We model a thin metal film as equal, flat-topped disks of radius $R$, placed at random on an insulating plane with density $n$ and free to overlap. In a large film of this kind, a connected path first appears when the total disk area per unit of substrate, $\eta = n\pi R^2$, reaches the established value 1.127. We ask how long such a path survives if the islands coarsen, with no metal added or removed.

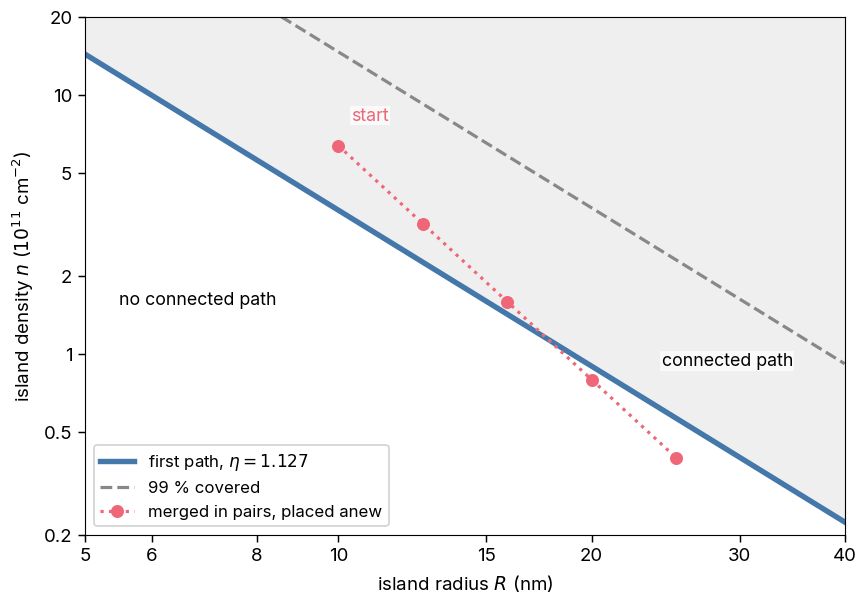

**Figure 1. Connection and coarsening in a film of randomly placed disks.** Both axes are logarithmic. Blue line: onset of a connected path in a large film. Grey dashed line: 99 % of the substrate covered. Salmon points: a film that begins at $\eta = 2$ and coarsens in steps. In each step all islands merge in pairs at constant volume and shape, and the merged islands are again placed at random. The dotted line joins the steps.

The outcome is decided by two slopes. Along the blue line $nR^2$ is constant, so doubling the radius divides the required density by four. The salmon points obey a different law. Compare "start" with the point three steps later: the radius has doubled, but the density has fallen by a factor of eight. This is conservation of metal. An island that keeps its shape has a volume proportional to $R^3$, so $nR^3$ stays fixed and

$$\eta \propto nR^2 \propto \frac{1}{R}.$$

The steeper path must therefore meet the blue line, and the step on which the film loses its connection can be read from the figure. The cause is growth in height: metal that goes upwards no longer covers the substrate. If the merged islands kept their original height and spread only sideways, $nR^2$ would be conserved, and the points would run parallel to the blue line without ever reaching it.

The $1/R$ law also gives a graphical rule. Let $n_0$ and $R_0$ describe the film at the start, and let $n_c(R_0)$ be the density on the blue line vertically below it. The path is lost at a radius $R_{\rm lost}$ given by

$$\frac{R_{\rm lost}}{R_0} = \frac{n_0}{n_c(R_0)}.$$

The factor by which a film lies above the line is thus the factor by which its islands can grow. For the salmon series, the two densities read at 10 nm predict the radius at which the dotted line crosses the blue one.

The rule applies equally to a film that is not drawn. Take $R_0 = 8$ nm and $n_0 = 15\times10^{11}\ \mathrm{cm^{-2}}$. The blue line at 8 nm lies at about $5.6\times10^{11}\ \mathrm{cm^{-2}}$, so the islands can grow by a factor of $15/5.6 \approx 2.7$, to about 21 nm. Each pairwise merging multiplies the radius by $2^{1/3} \approx 1.26$. Since $1.26^4 \approx 2.5$ and $1.26^5 \approx 3.2$, this film stays connected through four mergings and is cut by the fifth.

Even nearly complete coverage gives only a limited reserve. The dashed line lies above the blue one by the same factor, about 4.1, at every radius. A film that starts there loses its path once the radius has grown 4.1-fold, when each island contains the metal of $4.1^3 \approx 69$ original ones. These predictions rest on the random placement after each step; islands that merge where they stand keep a memory of their old positions, and their connection may be lost at a different radius.